Mixed group V composition at finite V/III: working notes on GaAs₁₋ₓSbₓ

I count all supplies in atoms. For each Ga atom delivered to the growth cell, R group V atoms are delivered, with R > 1. Of these a fraction v is Sb and 1−v is As, with 0 < v < 1. The solid has Sb fraction x on its group V sites.

My premises are these. Growth is steady. All delivered Ga enters the solid, which holds one group V atom per Ga atom. Growth of the solid is the sole sink for As and Sb, and all delivered As and Sb can take part in it. The cell is well mixed, so the vapour touching the surface has the composition of the vapour that leaves unused.

PROBLEM 1. What is left in the vapour

Find the amounts of Sb and As left unused per Ga atom, and relate the Sb fraction u of the unused vapour to v and x. Which values of x does the supply allow?

Solution. Per Ga atom the cell receives Rv atoms of Sb and R(1−v) atoms of As. The solid takes x atoms of Sb and 1−x atoms of As. The differences leave the cell:

n(Sb) = Rv − x
n(As) = R(1−v) − (1−x) = R(1−v) − 1 + x.     (1)

Their sum is R−1, as it must be when one group V atom out of R is used. The unused vapour therefore has the Sb fraction

u = (Rv − x)/(R − 1).     (2)

Solving for v gives

v = x/R + (1 − 1/R)u.     (3)

The inlet composition is thus a weighted mean of the solid composition and the unused vapour composition, with weights 1/R and 1−1/R. If x lies below v, u lies above v, and the reverse.

Both amounts in (1) have to be positive if both elements remain in the vapour. Together with 0 < x < 1 this requires

max[0, 1 − R(1−v)] < x < min[1, Rv].     (4)

I call this the allowed interval. It contains x = v, because Rv > v and R(1−v) > 1−v when R > 1, so it is never empty.

PROBLEM 2. The exchange condition and the composition equation

On the outermost group V layer, Sb from the vapour replaces As at the rate a·n(Sb)·(1−x), and As replaces Sb at the rate b·n(As)·x. The coefficients a and b are positive and do not depend on x, v or R. The two rates balance before the layer is buried. Derive an equation for x that contains the inlet quantities R and v.

Solution. Equal rates give

a·n(Sb)·(1−x) = b·n(As)·x.

With the exchange constant k = a/b this becomes

x/(1−x) = k·n(Sb)/n(As) = k·u/(1−u).     (5)

The constant k compares the solid with the unused vapour. A value k < 1 means that the solid is poorer in Sb than the vapour it touches.

I now insert the amounts (1) and clear the denominators:

x[R(1−v) − 1 + x] = k(1−x)(Rv − x).     (6)

This is the mass-balance equation for the mixed group V composition. The left side carries the unused As and the right side the unused Sb. The unknown x appears in both because the growing solid changes the vapour with which it exchanges.

PROBLEM 3. One physical root

Show that (6) has one root in the allowed interval, and write it in a form that also holds at k = 1.

Solution. I define f(x) as the left side of (6) minus the right side. Multiplying out gives

f(x) = (1−k)x² + Bx − kRv, with B = R(1−v) − 1 + k(1+Rv).     (7)

On the allowed interval the factors x and R(1−v)−1+x are positive and increasing, so the left side of (6) increases. The factors 1−x and Rv−x are positive and decreasing, so the right side decreases. Hence f increases strictly.

At the lower end of the interval one factor on the left of (6) is zero while the right side is positive, so f < 0. At the upper end one factor on the right is zero while the left side is positive, so f > 0. There is one root between the ends.

To pick it out of the two roots of the quadratic, I look at the ends of the full range:

f(0) = −kRv < 0 and f(1) = R(1−v) > 0.

A polynomial of degree two or less with opposite signs at 0 and 1 has one root between them. The root in the allowed interval is therefore the root between 0 and 1. It is

x = 2kRv / {B + √[B² + 4(1−k)kRv]}.     (8)

The choice of sign follows from three cases. For k < 1 the product of the roots, −kRv/(1−k), is negative, and (8) is the positive root. For k > 1 the parabola opens downward, so the second root lies above 1; here B > 0, and (8) is the smaller root. For k = 1 the quadratic term vanishes, B = R, and (8) gives x = Rv/R = v.

So without any preference in the exchange the solid copies the inlet vapour at every R > 1.

PROBLEM 4. The limit of no excess

Find x, its first change with R−1, and the composition of the unused vapour as R tends to 1 from above.

Solution. At R = 1 equation (6) reads

x(x − v) = k(1−x)(v − x), or (x − v)[x + k(1−x)] = 0.

The bracket is positive for 0 < x < 1, so x = v. The root (8) reaches this value continuously: at R = 1 the square root in (8) equals v + k(1−v), the denominator becomes 2k, and x = 2kv/(2k) = v.

For the next term I set R = 1+ε and x = v+δ with small ε and δ. To first order the unused amounts are

n(Sb) = εv − δ, n(As) = ε(1−v) + δ.

Since both are already small, the factors x and 1−x in (6) can be replaced by v and 1−v:

v[ε(1−v) + δ] = k(1−v)(εv − δ).

Solving for δ gives

δ = −ε(1−k)v(1−v)/[v + k(1−v)].     (9)

For k < 1 the first small excess lowers the Sb fraction of the solid. For k > 1 it raises it.

For k ≠ 1 the unused vapour does not tend to the inlet composition. With x = v in (5) I find

u → v/[v + k(1−v)].     (10)

The solid is forced to take nearly everything, so its composition is set by the supply. The exchange constant then sets the composition of the small remainder.

PROBLEM 5. The limit of large excess, and the distance from it

Find x as R tends to infinity. Then find how far x is from that limit at finite R.

Solution. I collect the terms of (6) that contain R:

R[x(1−v) − kv(1−x)] = (1−k)x(1−x).     (11)

The bracket is linear in x. With

D = 1 − v + kv and x∞ = kv/D     (12)

it equals D(x − x∞). Equation (11) becomes

x − x∞ = (1−k)x(1−x)/(RD).     (13)

Since x(1−x) is at most 1/4 and D is positive and independent of R, the right side goes to zero as R grows. Therefore x tends to x∞, which can also be written

x∞/(1−x∞) = kv/(1−v).     (14)

This is the exchange condition (5) with the inlet vapour in place of the unused vapour.

Equation (13) holds at every R > 1, since I have dropped nothing from (6). To judge the distance I compare it with the whole separation between the two limits:

v − x∞ = v(D−k)/D = (1−k)v(1−v)/D.     (15)

For k ≠ 1 I divide (13) by (15):

(x − x∞)/(v − x∞) = x(1−x)/[R·v(1−v)].     (16)

The left side is the part of the way from the supply limit v to the excess limit x∞ that is still to be covered. I call it the remainder q. The constant k enters the right side through x alone.

For a direct estimate I replace x by x∞ on the right of (13). Because x − x∞ is itself of order 1/R, this changes the result at order 1/R²:

x = x∞ + (1/R)·x∞(1−x∞)(v−x∞)/[v(1−v)] + terms of order 1/R².     (17)

PROBLEM 6. The path between the limits

Show that x moves in one direction as R rises from 1 to infinity, and find the direction for k < 1 and for k > 1.

Solution. I read (13) as a formula for 1/R:

1/R = [D/(1−k)]·(x−x∞)/[x(1−x)], k ≠ 1.     (18)

The derivative of the second factor with respect to x has the numerator

x(1−x) − (x−x∞)(1−2x) = x² − 2x·x∞ + x∞ = (x−x∞)² + x∞(1−x∞)

and the denominator x²(1−x)². Both are positive. For k < 1 it follows that 1/R increases with x, so x falls as R rises. For k > 1 the prefactor is negative and x rises with R.

With the end values from Problems 4 and 5 the order is

k < 1: x∞ < x < v < u
k > 1: u < v < x < x∞.     (19)

The position of u follows from the weighted mean (3).

For k < 1 the mechanism can be read from (19). The solid takes As in a larger proportion than the inlet supplies it. The vapour left behind is enriched in Sb, and exchange with this enriched vapour holds x above x∞. Raising R weakens the enrichment.

PROBLEM 7. Two inverse questions

(a) Which inlet fraction v gives a chosen x at given R and k?
(b) Someone knows x, v and R for one layer and extracts the exchange constant from the limit law (14). In which direction is the value wrong?

Solution. (a) Equation (6) is linear in v. Collecting the terms in v gives

Rv[x + k(1−x)] = x[R − (1−k)(1−x)],

and therefore

v = {x/[x + k(1−x)]}·[1 − (1−k)(1−x)/R].     (20)

The first factor is the inlet fraction that the limit law would prescribe. The second is the correction for finite R. For k < 1 it is below 1, so less Sb has to be supplied than the limit law says.

I check that this inlet is physical. Inserting (20) into (1) gives

n(Sb) = x(R−1)/[x + k(1−x)], n(As) = k(1−x)(R−1)/[x + k(1−x)].

Both are positive for R > 1. Hence each x between 0 and 1 can be reached, with one value of v.

(b) Solving (6) for the constant gives

k = x[R(1−v) − 1 + x]/[(1−x)(Rv − x)].     (21)

The limit law gives instead the apparent constant k′ = x(1−v)/[(1−x)v]. Their ratio is

k′/k = [1 − x/(Rv)]/[1 − (1−x)/(R(1−v))].     (22)

The term x/(Rv) is the fraction of the supplied Sb that enters the solid, and (1−x)/(R(1−v)) is the same fraction for As. For k < 1 we have x < v, so the As fraction is the larger one and k′ > k. At the same time x < v makes k′ < 1. The apparent constant therefore lies between k and 1, and the limit law understates the preference of the solid for As. For k > 1 the same steps give 1 < k′ < k.

PROBLEM 8. GaAsSb at R = 20: is this the excess group V limit?

A GaAs₁₋ₓSbₓ layer is grown with R = 20 and inlet Sb fraction v = 0.5. I assume the exchange constant k = 0.4, so the compositions below belong to this model.

(a) Find x and compare it with the excess limit.
(b) Follow x and u from small to large R.
(c) Decide whether R = 20 counts as the limit if x may exceed x∞ by 5 % of x∞, and if it may exceed it by 1 %.
(d) Find the inlet fraction for a solid with x = 0.5 at the same R, and the error made by using the limit law.
(e) Which statement about the distance from the limit survives if k is not known?

Solution. (a) The coefficient in (7) is B = 13.40. The root (8) gives

x = 0.2946.

The excess limit (12) is

x∞ = 0.2857.

The layer contains more Sb than the limit law predicts, by 0.00891 in x, or 3.12 % of x∞. The first-order estimate (17) gives x = 0.2945.

The cause is visible in the use of the two elements. The solid takes 7.05 % of the supplied As and 2.95 % of the supplied Sb. The unused vapour is thereby enriched in Sb from v = 0.5 to u = 0.5108. As a check, k·u/(1−u) = 0.4177, and x/(1−x) = 0.4177.

Had I extracted the exchange constant from this layer with the limit law, I would have found k′ = 0.418 in place of k = 0.4, in the direction derived in Problem 7.

(b) With the same v and k, equations (8) and (2) give:

R = 1.2: x = 0.4633, u = 0.6834
R = 2: x = 0.3874, u = 0.6126
R = 5: x = 0.3232, u = 0.5442
R = 20: x = 0.2946, u = 0.5108
R = 100: x = 0.2875, u = 0.5021

The solid starts from the supply limit v = 0.5 and falls towards x∞. The unused vapour starts from the value 0.7143 given by (10) and falls towards v. At each R the inlet fraction lies between the two, as (19) demands.

Part (b), the path of x and u from small to large R, is drawn here with v = 0.5 and k = 0.4 held fixed. The solid falls from the inlet fraction towards x∞, while the unused vapour falls towards the inlet fraction from above. Most of the fall in x is complete by R = 5, and the rest is spread over a long tail.

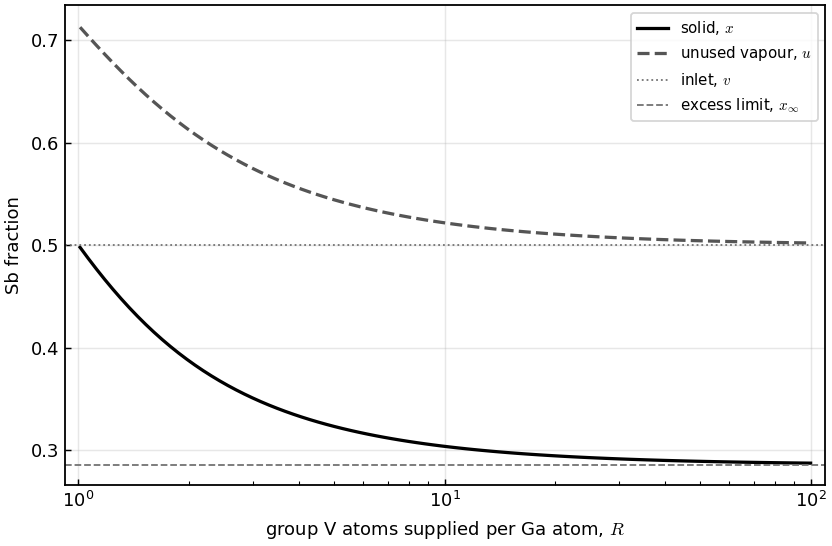

(c) Let the permitted relative excess be t, so that x = (1+t)x∞ at the edge of the tolerance. Equation (13) then gives the smallest sufficient ratio:

R(t) = (1−k)(1+t)[1 − (1+t)x∞]/(tD).

For t = 5 % this is R = 12.6, and for t = 1 % it is R = 61.6. Since x falls as R rises, R = 20 passes the first tolerance and fails the second. Whether this growth is "in the limit" thus depends on the accuracy asked of the composition.

(d) For x = 0.5 the limit law prescribes v = 0.7143. Equation (20) prescribes

v = 0.7036.

The relative reduction is (1−k)(1−x)/R = 1.50 %. If I kept the inlet fraction from the limit law at R = 20, the root (8) would be x = 0.5131, above the target by 0.0131.

(e) I return to (16) with v = 1/2, the inlet fraction of part (a). There v(1−v) = 1/4, and the remainder is

q = 4x(1−x)/R.

For k ≠ 1 the solid has x ≠ v = 1/2, so 4x(1−x) < 1 and q < 1/R. At R = 20 the remainder is therefore below 5.0 % for every k ≠ 1: the solid has covered more than 95 % of the way from the supply limit to the excess limit. With the assumed k = 0.4 the remainder is 4.16 %.

This bound refers to the separation v − x∞. It rests on the mass balance, on the exchange law (5) and on v = 1/2, and it needs no value of k. The composition itself still does, because k fixes where the excess limit lies.